Bounce resonance when the sheath edges move

Take a symmetric capacitive discharge between electrodes at x = 0 and x = D. The sheath thicknesses have mean s and amplitude a:

left: s + a sin ωt
right: s + a sin(ωt + π) = s − a sin ωt

The argument of each sine is that sheath's phase. A sheath expands while the cosine of its phase is positive. The mean bulk length is L = D − 2s. Electrons reflect instantly at a sheath edge and cross a field-free bulk without collisions. Let v > 0 be the normal speed during one crossing, after the reflection on the left.

Step 1. The resonance

An electron leaves the left edge at phase φ and reaches the right edge a time τ later. The right sheath then has phase φ + ωτ + π.

Stop and predict: which τ make the two phases equal, up to whole cycles?

Answer: ωτ = (2k + 1)π, with k = 0, 1, 2 and so on. If the path length is L, then τ = L/v and

v_k = ωL/[π(2k + 1)].

Step 2. The assumption

The words "if the path length is L" carry the assumption that the electron turns at two fixed planes. Now let the edges move:

x_left(t) = s + a sin ωt
x_right(t) = D − s + a sin ωt

Their separation at any one instant is L.

Stop and predict: does this constant separation make the electron's path equal to L?

Answer: not in general. The path joins the left edge at departure to the right edge at arrival, and these are different instants. At resonance the sine has changed sign in between:

path = L + a sin(φ + (2k + 1)π) − a sin φ = L − 2a sin φ.

Step 3. The corrected speed

Dividing the path by τ = (2k + 1)π/ω gives

v_k(φ) = ω(L − 2a sin φ)/[π(2k + 1)]

Δv/v_k = −(2a/L) sin φ.

The correction is linear in a, and no higher powers follow within this model. It holds whenever v_k(φ) > ωa. The electron then outruns the left edge and closes steadily on the right one, so it meets no edge earlier.

Stop and predict: at which phase of the expansion does the correction vanish?

Answer: at φ = 0, where the edge speed aω cos φ is greatest. Early in the expansion (φ < 0) the path is longer than L and the resonant speed is higher. Late in the expansion (φ > 0) both are lower.

Step 4. The size in an oxygen reactor

Take L = 2 cm, a frequency of 40.68 MHz and an assumed edge amplitude a = 1 mm. Under the collisionless premise no property of oxygen enters. For k = 0:

Fixed planes: v = 1.63 × 10⁶ m/s, normal energy ½mv² = 7.53 eV
Start of expansion, φ = −π/2: v = 1.79 × 10⁶ m/s, energy 9.11 eV
End of expansion, φ = +π/2: v = 1.46 × 10⁶ m/s, energy 6.10 eV

The largest edge speed, ωa = 2.56 × 10⁵ m/s, is below all three speeds, so the condition of Step 3 holds.

The correction to the speed therefore reaches ±10% in this model. Averaged over the expansion with equal weight for each phase, it is zero, because sin φ is odd. Moving edges thus leave the mean resonant speed at v_k and spread the single value into a band of full width (4a/L)v_k, here 3.25 × 10⁵ m/s.

The departure phase φ runs from −π/2 to +π/2, the whole expansion, in this plot of the resonant speed for k = 0, with L = 2 cm, a frequency of 40.68 MHz and a = 1 mm held fixed. The speed falls steadily as the expansion proceeds and crosses the fixed-plane value at φ = 0.

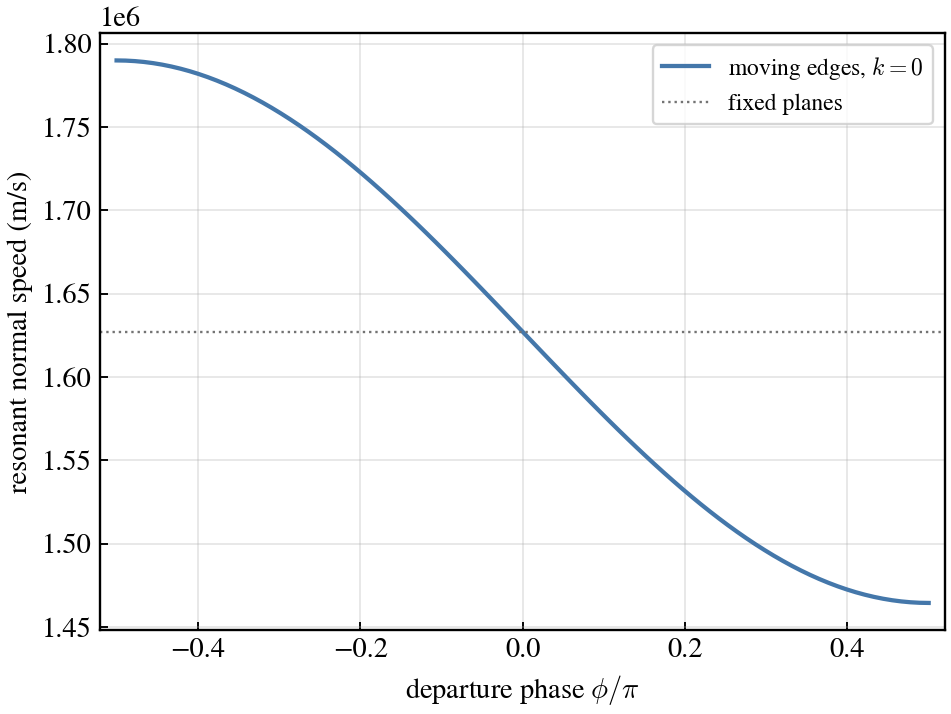

